Single Holstein polaron in DMFT: the continued fraction, derived twice

1. Model and result

One excess electron in the conduction band of rutile TiO₂ is represented here by a model: one orbital per Ti site, one oscillator per site, and coupling of the oscillator to the local electron number n. All parameter values below are assumed, so the numbers belong to the model and not to the crystal. The Hamiltonian is

H = H_hop + ω₀ Σ_i a_i†a_i + g Σ_i n_i (a_i + a_i†).

Conventions: ħ = k_B = 1, the bare orbital energy is zero, g and ω₀ are positive, and ω carries a small positive imaginary part. Spin plays no role for one electron. The temperature is zero except in the derivations of (R3).

DMFT takes the self-energy Σ(ω) to be local and obtains it from an impurity orbital d with one oscillator and a bath of levels ε_k, coupled by amplitudes V_k:

H_imp = Σ_k ε_k c_k†c_k + Σ_k (V_k d†c_k + V_k* c_k†d) + ω₀ a†a + g d†d (a + a†).

Without phonons the impurity propagator is G₀, with

G₀⁻¹(ω) = ω − Δ(ω), Δ(ω) = Σ_k |V_k|²/(ω − ε_k).

Σ_k |V_k|² is finite, and the bath is empty. With the phonons, the propagator is G(ω) = 1/(G₀⁻¹(ω) − Σ(ω)). For a bare density of states ρ(ε), the bath is fixed by the condition

G(ω) = ∫ dε ρ(ε)/(ω − ε − Σ(ω)).

A solution is reached when Σ computed from G₀ gives back, through this integral and G₀⁻¹ = G⁻¹ + Σ, the same G₀.

The results to be derived are:

(R1) Σ(ω) = g²/(G₀⁻¹(ω−ω₀) − 2g²/(G₀⁻¹(ω−2ω₀) − 3g²/(G₀⁻¹(ω−3ω₀) − …)))

(R2) In the atomic limit, Δ = 0, the lowest pole of G lies at −g²/ω₀ and has weight Z = exp(−g²/ω₀²).

(R3) At finite electron density, with an on-site repulsion U, integrating out the phonons leaves the interaction U(iν) = U − 2g²ω₀/(ω₀² + ν²), where ν is a bosonic Matsubara frequency.

Two abbreviations are used throughout: F_n = G₀⁻¹(ω − nω₀) and α = (g/ω₀)².

2. Route A: equations of motion in the phonon-number basis

A1. Continued fraction

Let |0⟩ be the state without electron and phonons. The propagator is the matrix element G(ω) = ⟨0|d (ω − H_imp)⁻¹ d†|0⟩. Define |ψ⟩ = (ω − H_imp)⁻¹ d†|0⟩ and expand it in states with n phonons. Let u_n be the amplitude with the electron on d, and v_kn the amplitude with the electron in bath level k. Then G = u₀.

The bath equations are

(ω − ε_k − nω₀) v_kn = V_k* u_n.

The coupling g acts when the electron sits on d, so a bath amplitude is tied to the impurity amplitude with the same n. The impurity equations are

(ω − nω₀) u_n − Σ_k V_k v_kn − g√n u_(n−1) − g√(n+1) u_(n+1) = δ_n0.

Inserting v_kn turns the first two terms into [ω − nω₀ − Δ(ω − nω₀)] u_n = F_n u_n. What remains is a three-term recursion:

F_n u_n − g√n u_(n−1) − g√(n+1) u_(n+1) = δ_n0.

For n ≥ 1 write u_n = g√n R_n u_(n−1). Then u_(n+1) = g√(n+1) R_(n+1) u_n, and the recursion becomes

[F_n − (n+1)g² R_(n+1)] u_n = g√n u_(n−1),

which means

R_n = 1/(F_n − (n+1)g² R_(n+1)).

The n = 0 equation reads (F₀ − g²R₁) u₀ = 1. Hence G = 1/(F₀ − g²R₁) and Σ = g²R₁. Repeated insertion of R₂, R₃, … gives (R1).

The recursion needs an end. Allow at most N phonons, so that R_(N+1) = 0, and then let N grow. With the electron on d, the energy without couplings is ω₀a†a, and a + a† is bounded relative to it with relative bound zero. The coupling to the bath is a bounded operator, because Σ_k |V_k|² is finite. By the Kato–Rellich theorem H_imp in the one-electron sector is then self-adjoint, and the states in its domain with finitely many phonons form a core. On each such state the truncated Hamiltonians agree with H_imp once N is large enough, so their resolvents converge strongly for Im ω > 0. The truncated fractions therefore converge to G.

A2. Atomic limit

For Δ = 0 and the electron on d, define b = a + g/ω₀. Then

ω₀ a†a + g(a + a†) = ω₀ b†b − g²/ω₀.

The energies are −g²/ω₀ + mω₀ with m = 0, 1, 2, …, and the lowest one lies g²/ω₀ below the bare level. This is the binding energy.

The eigenstates are |m̃⟩ = (b†)^m |0̃⟩/√(m!), where b|0̃⟩ = 0. Let |vac⟩ be the oscillator vacuum, a|vac⟩ = 0. Since b† = a† + g/ω₀ and ⟨vac|a† = 0,

|⟨vac|m̃⟩|² = (α^m/m!) |⟨vac|0̃⟩|².

These weights sum to 1 by completeness, so |⟨vac|0̃⟩|² = exp(−α). The propagator is

G(ω) = Σ_m exp(−α) (α^m/m!)/(ω + g²/ω₀ − mω₀),

whose m = 0 term is (R2).

A3. Finite density

Now let n = n↑ + n↓, add U n↑n↓, and allow a finite temperature T. Put x = a + a†. In imaginary time ∂_τ A = [H, A], which gives

∂_τ a = −ω₀ a − g n, ∂_τ a† = ω₀ a† + g n.

Adding the two equations gives ∂_τ x = ω₀(a† − a). A second derivative gives

∂_τ² x = ω₀² x + 2gω₀ n.

This equation also holds inside a time-ordered average with electron operators, because x and a† − a commute with them and no contact terms arise. The averages are periodic in the time of x with period 1/T. Fourier components at ν = 2πkT, with integer k, therefore obey

x(iν) = −2gω₀ n(iν)/(ω₀² + ν²).

The equation of motion of d_σ contains (g x + U n_(−σ)) d_σ. Since n_σ d_σ = 0, the second part equals U n d_σ. The potential per unit density acting on d_σ is thus U plus g times the response of x, which is (R3).

3. Route B: Wick pairings and path counting

B1. Continued fraction

Use G(t) = −iθ(t) ⟨0|d(t) d†(0)|0⟩ and G(ω) = ∫ dt e^(iωt) G(t). Because the bath is empty, G₀(t) vanishes for t < 0. The electron line then runs forward in time, and closed electron loops vanish. The term of order M in g is

g^M ∫ dt₁…dt_M G₀(t−t_M) … G₀(t₂−t₁) G₀(t₁) ⟨x(t_M) … x(t₁)⟩, with t > t_M > … > t₁ > 0,

where x(t) evolves freely. In the phonon vacuum, ⟨x(t)x(t′)⟩ = exp[−iω₀(t−t′)] for t > t′. By Wick's theorem the average is a sum over all pairings of the vertices, and odd orders vanish.

Each pair is a phonon line open between its two vertices. Its phase factorises over the time intervals it spans, so an interval of length s with n open lines acquires exp(−inω₀s). The time integrals are convolutions, and the Fourier transform replaces each interval by G₀(ω − nω₀) = 1/F_n.

A pairing thus defines a path of heights n. It starts and ends at 0, and each vertex changes the height by +1 or −1. Several pairings share a path: a vertex stepping down from height n may close any one of n open lines. Every path has as many steps up from n−1 to n as steps back down, so each such up–down pair carries the factor n g².

Let P_n be the sum over all paths that start and end at height n without going below it, with a factor 1/F_j for each visit to height j. Such a path either stops at its first point, or it rises to n+1, completes an excursion there, returns, and continues:

P_n = 1/F_n + (1/F_n)(n+1)g² P_(n+1) P_n.

Solving for P_n gives

P_n = 1/(F_n − (n+1)g² P_(n+1)).

Since G = P₀, the self-energy is Σ = g²P₁, which is (R1).

Order g⁶ shows the counting at work. Its five paths contribute

1/(F₀⁴F₁³) + 4/(F₀³F₁³F₂) + 4/(F₀²F₁³F₂²) + 6/(F₀²F₁²F₂²F₃).

The coefficients add up to 15, the number of ways to pair six vertices.

The regrouping is justified as follows. Assign the weight g√n to each step between n−1 and n. The absolute values of all path terms are then bounded by a geometric series of ratio 2g max_n √(n+1)/|F_n|. For ω = iy this ratio tends to zero as y grows, because |F_n| ≥ √(y² + n²ω₀²) − Σ_k|V_k|²/y. For large y the series converges absolutely. It is the Neumann series of the resolvent, so its sum is G. Restricting the height to N gives the truncated fractions, which converge to G there. They are analytic for Im ω > 0 and bounded by 1/Im ω, and Vitali's theorem extends the convergence to the whole upper half-plane.

B2. Atomic limit

For Δ = 0, G₀(t) = −iθ(t), and the sum over pairings exponentiates:

G(t) = −iθ(t) exp{−g² ∫₀^t dt₁ ∫₀^t₁ dt₂ exp[−iω₀(t₁−t₂)]}.

The double integral gives

G(t) = −iθ(t) exp(i g²t/ω₀) exp{−α[1 − exp(−iω₀t)]}.

Expanding the last exponential in powers of exp(−iω₀t) yields frequencies −g²/ω₀ + mω₀ with weights exp(−α)α^m/m!. The term m = 0 is (R2).

B3. Finite density

In the imaginary-time path integral the oscillator is Gaussian and couples linearly to n(τ). Averaging over it gives

⟨exp[−g∫dτ x(τ)n(τ)]⟩ = exp[(g²/2) ∫∫ dτ dτ′ n(τ) C(τ−τ′) n(τ′)],

where, for 0 ≤ τ ≤ 1/T,

C(τ) = [exp(−ω₀τ) + exp(−ω₀(1/T−τ))]/[1 − exp(−ω₀/T)].

Its Fourier component is

C(iν) = 1/(ω₀−iν) + 1/(ω₀+iν) = 2ω₀/(ω₀² + ν²).

The weight is exp(−S), so the phonons add −g²C to the kernel of ½∫∫ n n in S. The repulsion is U n↑n↓ = ½U n² − ½U n. Its first term adds U to the same kernel, and its second term shifts the orbital energy. The total kernel is (R3).

4. Numbers for the model

Take an assumed phonon energy ω₀ = 0.1 eV and an assumed coupling g = 0.12 eV. In the atomic limit the binding energy is 0.144 eV and the weight is Z = 0.237.

Next let the bath be one level at the bare orbital energy, with an assumed amplitude V = 0.05 eV, so that Δ(ω) = V²/ω. This bath is chosen by hand and not from the DMFT condition. With (R1) cut at 12 phonons, the lowest root of ω − Δ(ω) − Σ(ω) = 0 is ω = −0.154 eV, below the atomic-limit energy. The weight of this pole is 1/(1 − dΔ/dω − dΣ/dω) = 0.251. Diagonalising H_imp with up to 30 phonons gives the same energy to within one part in a million.

The bath lowers the lowest energy most at weak coupling, and the two curves draw together as g grows. They show the atomic-limit energy −g²/ω₀ and the lowest energy from the same diagonalisation with the one-level bath, both against g, with ω₀ = 0.1 eV and V = 0.05 eV held fixed.

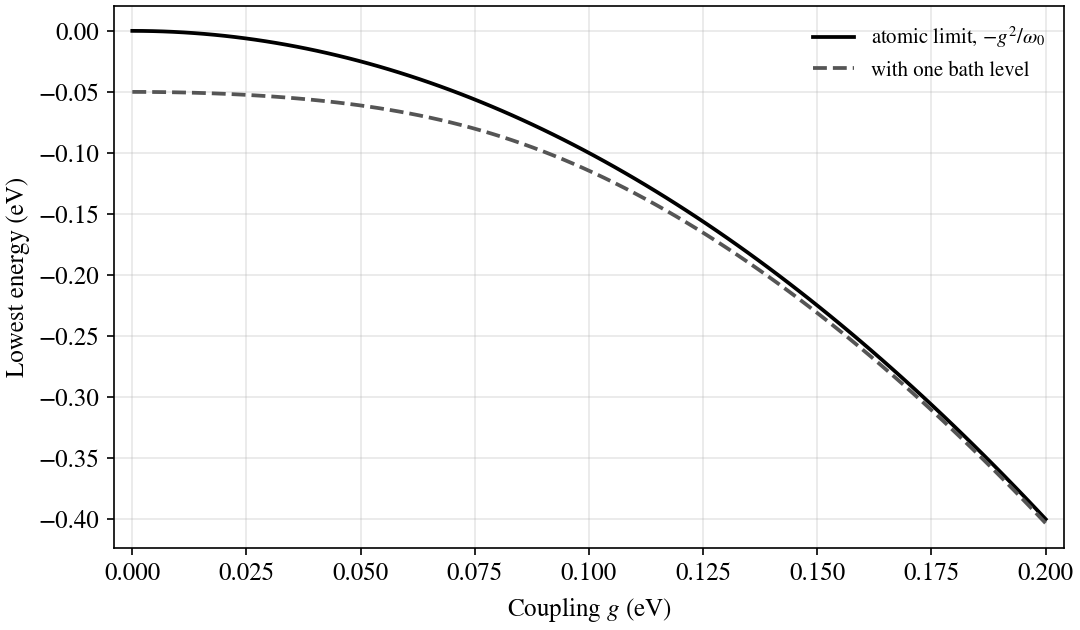

For an assumed repulsion U = 2 eV, (R3) gives 1.71 eV at ν = 0 and 1.86 eV at ν = ω₀. For ν → ∞ it returns U. The static value can be checked on an isolated site. With n electrons the oscillator lowers the energy by n²g²/ω₀, so two electrons on one site cost U − 4g²/ω₀ + 2g²/ω₀ = U − 2g²/ω₀ more than two electrons on separate sites.

5. What each route assumes

Both routes, for (R1):
- The self-energy is local, as DMFT prescribes.
- Each site has one oscillator, coupled linearly to the electron number.
- There is one electron, the bath is empty, and the oscillator starts in its vacuum.

Route A:
- The coupling changes the phonon number by one and acts only on d. This makes the equations a three-term recursion.
- Truncation in the phonon number converges, which follows from the relative bound on a + a†.
- No expansion in g and no Wick theorem enter. At any fixed truncation, the oscillator energies nω₀ may be replaced by unequally spaced levels E_n with the same matrix elements of a + a†, and the algebra is unchanged with F_n = G₀⁻¹(ω − E_n) and E₀ = 0.

Route B:
- The free oscillator is harmonic, so that Wick's theorem applies.
- G₀(t) vanishes for t < 0, so that each interval depends on the number of open lines alone.
- The series is summed at large Im ω and continued from there.

For (R3) the empty bath and zero temperature are dropped in both routes. Route A then uses the linear equation of motion of x and periodicity in imaginary time. Route B uses the Gaussian average. In both, the electrons may hop and interact in any way that does not involve the oscillator.